LONG-WAVELENGTH ACOUSTIC SCATTERING BY A SPHERE: COMMENTS IN THE MARGIN

The line under comment: for ka ≪ 1 a fluid sphere scatters sound with the amplitude

f(θ) = (k²a³/3) [ M + D cos θ ],
M = (κ₁ − κ₀)/κ₀, D = 3(ρ₁ − ρ₀)/(2ρ₁ + ρ₀),

and a rigid immovable sphere has the cross section σ = (7π/9) k⁴a⁶.

Here a is the radius, ρ a density and κ an adiabatic compressibility. Index 0 marks the host liquid and index 1 the sphere.

1. "Consider a small sound wave."

The premises are these. Both media are uniform, at rest before the wave arrives, and free of viscosity and heat conduction. The host is unbounded. Gravity and surface tension are left out, so the static pressure is the same everywhere. The wave is treated to first order in its amplitude. All first-order fields carry the factor exp(−iωt), and physical fields are real parts.

With p the excess pressure and v the velocity, the momentum equation and mass conservation read

−iωρ v = −∇p,
−iωκ p + ∇·v = 0.

The second line uses the density change ρκp. Taking the divergence of the first line and inserting the second gives

∇²p + ω²ρκ p = 0.

The wavenumbers are therefore k = ω√(ρ₀κ₀) outside and k₁ = ω√(ρ₁κ₁) inside. The sound speed of the host is c₀ = 1/√(ρ₀κ₀).

2. "Match at the surface."

Two quantities are continuous at r = a: the pressure, because a massless interface bears no net force, and the radial velocity, because the media neither separate nor overlap. The momentum equation gives v_r = (1/(iωρ)) ∂p/∂r. Hence p and (1/ρ) ∂p/∂r are continuous. The slope ∂p/∂r itself jumps when the densities differ.

The surface moves, yet the conditions may be imposed at r = a. The displacement is of first order, and so are the fields it would sample, so the shift changes the conditions in second order.

3. "Expand in partial waves."

Let the incident wave be P exp(ikz), with θ measured from the z axis. The amplitude f is defined by the form of the field at large r:

p → P [ exp(ikz) + f(θ) exp(ikr)/r ].

Write j_l and y_l for the spherical Bessel functions, h_l = j_l + i y_l, and P_l for the Legendre polynomials of cos θ. Then

incident: P Σ (2l+1) i^l j_l(kr) P_l,
scattered: P Σ (2l+1) i^l A_l h_l(kr) P_l,
inside: P Σ (2l+1) i^l B_l j_l(k₁r) P_l.

The inner field contains j_l alone because y_l diverges at the centre. The scattered field contains h_l alone because, with exp(−iωt), it must travel outward. At large argument h_l(s) → (−i)^(l+1) exp(is)/s. Since i^l (−i)^(l+1) = −i = 1/i,

f(θ) = (1/(ik)) Σ (2l+1) A_l P_l(cos θ).

4. "The boundary conditions give the coefficients."

Put x = ka and x₁ = k₁a. Let β_l be the value of (a ∂p/∂r)/p just outside the surface for the l-th partial wave. For a fluid sphere, comment 2 gives

β_l = (ρ₀/ρ₁) x₁ j_l′(x₁)/j_l(x₁).

The outer field must have this same ratio:

x j_l′(x) + A_l x h_l′(x) = β_l [ j_l(x) + A_l h_l(x) ].

Solving for A_l,

A_l = − [ x j_l′(x) − β_l j_l(x) ] / [ x h_l′(x) − β_l h_l(x) ].

The sphere enters only through β_l. The low-frequency limit is now taken as x → 0 with the ratios ρ₁/ρ₀ and κ₁/κ₀ held fixed, so that x₁ → 0 as well.

5. "The monopole depends on compressibility."

For l = 0 the leading terms are

j₀ ≈ 1, x j₀′ ≈ −x²/3,
h₀ ≈ −i/x, x h₀′ ≈ i/x.

The constant part of j₀ has zero slope, so the slope must be taken from the next term, −x²/6. Inside, in the same way, x₁ j₀′(x₁)/j₀(x₁) ≈ −x₁²/3. Because x₁² = x² ρ₁κ₁/(ρ₀κ₀),

β₀ ≈ −(ρ₀/ρ₁) x₁²/3 = −(x²/3) κ₁/κ₀.

The density of the sphere has cancelled. Insertion gives

A₀ ≈ − [ −x²/3 + (x²/3) κ₁/κ₀ ] / (i/x) = i (x³/3) M.

Division by ik yields the monopole amplitude k²a³M/3.

The term β₀h₀ in the denominator was dropped. Relative to i/x it has the size (x²/3) κ₁/κ₀. The step therefore needs x²κ₁/κ₀ ≪ 1 in addition to x ≪ 1. Fixed ratios secure this as x → 0.

6. "The dipole depends on density."

For l = 1 the leading terms are

j₁ ≈ x/3, x j₁′ ≈ x/3,
h₁ ≈ −i/x², x h₁′ ≈ 2i/x².

Inside, x₁ j₁′(x₁)/j₁(x₁) ≈ 1, so β₁ ≈ ρ₀/ρ₁. The compressibility of the sphere would enter through the next term, smaller by the order x₁². Hence

A₁ ≈ − (x/3)(1 − ρ₀/ρ₁) / [ (i/x²)(2 + ρ₀/ρ₁) ]
= i (x³/3) (ρ₁ − ρ₀)/(2ρ₁ + ρ₀).

The weight 2l+1 = 3 and the division by ik give k²a³ cos θ (ρ₁ − ρ₀)/(2ρ₁ + ρ₀), which is (k²a³/3) D cos θ. The 2 in the denominator 2ρ₁ + ρ₀ stems from the outer dipole field, which falls off as 1/r² near the sphere.

7. "Higher partial waves may be dropped."

Let n!! be the product n(n−2)(n−4)… down to 1 for odd n. For l ≥ 1,

j_l ≈ x^l/(2l+1)!!, h_l ≈ −i (2l−1)!!/x^(l+1), β_l ≈ l ρ₀/ρ₁.

The same steps then give

A_l ≈ i [ l(ρ₁ − ρ₀)/((l+1)ρ₁ + lρ₀) ] x^(2l+1)/[ (2l+1)!! (2l−1)!! ].

The square bracket with the densities is smaller than 1 in magnitude, and the double factorials make the sum over l converge. All terms from l = 2 upward together are of order x⁵.

The rule x^(2l+1) would suggest a monopole of order x, larger than the dipole. The monopole escapes the rule because a uniform pressure has no gradient: the factor l vanishes, and the first surviving term carries two more powers of x. Monopole and dipole thus meet at order x³. The next terms in both are of order x⁵, so the error of f is of order k⁴a⁵. Adding comments 5 and 6 gives the stated f(θ).

8. "The dipole comes from the sphere's motion relative to the liquid."

Let s = (ρ₁ − ρ₀)/(2ρ₁ + ρ₀), so that A₁ ≈ i x³s/3. The radial velocity at the surface is proportional to x j₁′ + A₁ x h₁′ in the l = 1 wave, and to x j₁′ without the sphere. The ratio of the sphere's velocity U to the velocity U₀ of the undisturbed liquid is

U/U₀ = [ x/3 − 2xs/3 ]/(x/3) = 1 − 2s = 3ρ₀/(2ρ₁ + ρ₀).

The dipole amplitude k²a³s cos θ is therefore (k²a³/2)(1 − U/U₀) cos θ. A sphere as dense as the liquid moves with it and radiates no dipole at this order.

9. "The result also holds for a solid sphere."

This needs an argument, since a solid resists shear. Let the sphere be an unattached, isotropic elastic solid with bulk modulus K₁ = 1/κ₁ and shear modulus G, both positive and held fixed as ω → 0. The inviscid liquid exerts the normal traction −p on it. In each partial wave β_l is all that the liquid registers of the sphere, so it suffices to find β_l again.

For l = 0 the inertia inside is a correction of relative order ρ₁ω²a²/G or ρ₁ω²a²/K₁. To leading order the displacement is that of static equilibrium, u_r = εr. It is a pure dilatation with radial stress 3K₁ε, and shear does not enter. Setting 3K₁ε = −p gives a surface displacement −κ₁pa/3 and a surface acceleration ω²κ₁pa/3. The liquid outside obeys ∂p/∂r = −ρ₀ × (acceleration), so

β₀ = −ρ₀κ₁ω²a²/3 = −(x²/3) κ₁/κ₀,

as in comment 5.

For l = 1 let the surface pressure be p₁ cos θ. The net force along z is −(4π/3)a²p₁, and the mass is (4π/3)a³ρ₁. The acceleration is therefore −p₁/(aρ₁). Elastic strains are of order p₁/G or p₁/K₁, while the translation divided by a is p₁/(ρ₁ω²a²). Their ratio vanishes as ω → 0, so the motion is a rigid translation to leading order. Its radial part gives ∂p/∂r = (ρ₀/ρ₁)(p₁/a) cos θ, and β₁ = ρ₀/ρ₁, as in comment 6.

For l ≥ 2 no rigid motion exists, and the static elastic displacement is of order ap/G or ap/K₁. Then β_l → 0 and A_l is again of order x^(2l+1). The formula for f(θ) holds unchanged, with κ₁ the inverse bulk modulus.

The longitudinal and transverse wave speeds c_L and c_T of the solid satisfy ρ₁c_L² = K₁ + 4G/3 and ρ₁c_T² = G. Hence

1/κ₁ = K₁ = ρ₁ ( c_L² − 4c_T²/3 ).

Using 1/(ρ₁c_L²) for κ₁ would be an error for any solid with G > 0.

10. "The cross section follows."

The mean energy flux is ½ Re(p v*). For the incident wave it is |P|²/(2ρ₀c₀). For the scattered wave at large r, v_r → p/(ρ₀c₀), and the flux is |P|²|f|²/(2ρ₀c₀r²). Multiplying by r² dΩ and dividing by the incident flux gives dσ/dΩ = |f|². With μ = cos θ,

σ = 2π (k²a³/3)² ∫ (M + Dμ)² dμ, from μ = −1 to 1.

The cross term 2MDμ is odd and integrates to zero. The remaining terms give 2M² + 2D²/3, so

σ = (4π/9) k⁴a⁶ ( M² + D²/3 ).

The interference of monopole and dipole changes the angular distribution, but not the total.

11. "Let the sphere become rigid."

Raising ρ₁ to infinity at fixed κ₁ makes k₁a large and breaks the premise x₁ → 0. The safe path is to impose the condition itself. An immovable rigid surface has v_r = 0, hence β_l = 0 for every l, and

A_l = −j_l′(x)/h_l′(x).

The expansions of comments 5 and 6 give A₀ ≈ −ix³/3 and A₁ ≈ ix³/6. Therefore

f(θ) = (k²a³/3) ( −1 + (3/2) cos θ ).

This is the general formula with M = −1 and D = 3/2. The cross section is

σ = (4π/9) k⁴a⁶ (1 + 3/4) = (7π/9) k⁴a⁶.

The amplitude vanishes at cos θ = 2/3. The bracket is 1/2 forward and −5/2 backward, so the backward intensity is 25 times the forward one.

"Immovable" is a separate premise. A rigid sphere of finite density that is free to move has β₀ = 0 but β₁ = ρ₀/ρ₁. Its monopole keeps M = −1, while its dipole keeps the general D.

12. "But f is real, and the optical theorem wants an imaginary part."

The theorem states Im f(0) = kσ/(4π). For a lossless sphere β_l is real. Set N = x j_l′ − β_l j_l and Q = x y_l′ − β_l y_l. Then

A_l = −N/(N + iQ), so Re A_l = −N²/(N² + Q²) = −|A_l|².

The denominator cannot vanish, since N = Q = 0 would contradict j_l y_l′ − j_l′ y_l = 1/x². From comment 3,

Im f(0) = −(1/k) Σ (2l+1) Re A_l = (1/k) Σ (2l+1)|A_l|².

Integrating |f|² with the orthogonality of the P_l gives σ = (4π/k²) Σ (2l+1)|A_l|², and the theorem follows. Since |A₀|² and |A₁|² are of order x⁶, the imaginary part of f lies beyond the order kept in the formula. The power removed from the incident wave must be found from σ, not from the imaginary part of the leading f.

13. "Put in numbers."

Take a model glass bead of diameter 50 µm, suspended in the water of a wafer-cleaning bath driven at 1 MHz. The bath is treated as unbounded and inviscid. The assumed parameters are:

water: ρ₀ = 1000 kg/m³, c₀ = 1500 m/s;
glass: ρ₁ = 2500 kg/m³, c_L = 5600 m/s, c_T = 3400 m/s.

The radius is half the diameter, and k = 2π × frequency/c₀. This gives

ka = 0.105, (ka)² = 0.0110.

Inside the bead the corresponding parameter for shear is ωa/c_T = 0.0462. With K₁ from comment 9, the ratio of compressibilities is κ₁/κ₀ = 0.0564. The two contrasts are

M = −0.944, D = 0.750.

The length k²a³/3 is 91.4 nm. The amplitudes forward and backward are

f(0) = −17.7 nm, f(π) = −155 nm.

The bead moves with 0.500 times the velocity of the undisturbed water, by comment 8. Its cross section is

σ = (4π/9) k⁴a⁶ (M² + D²/3) = 0.113 µm²,

which is 5.76 × 10⁻⁵ of the geometric area πa². A rigid immovable sphere of the same size would have σ = 0.184 µm². The model bead scatters 0.616 times that amount, because it is slightly compressible and because it follows the water in part.

The model bead and the rigid immovable sphere both scatter most strongly backward, but only the rigid sphere has a direction of zero intensity, at θ = 48.2°; the bead's intensity is smallest straight ahead and does not vanish there. Plotted is the leading |f(θ)|² in units of (k²a³/3)², with M = −0.944 and D = 0.750 for the bead and M = −1 and D = 3/2 for the rigid sphere.

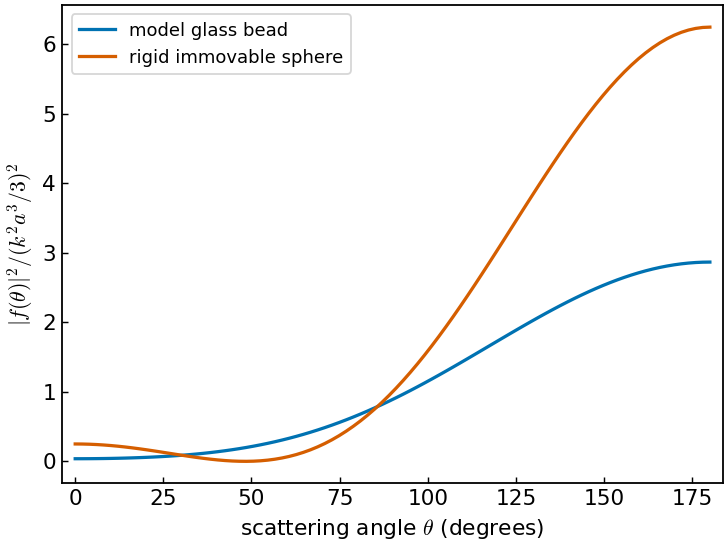

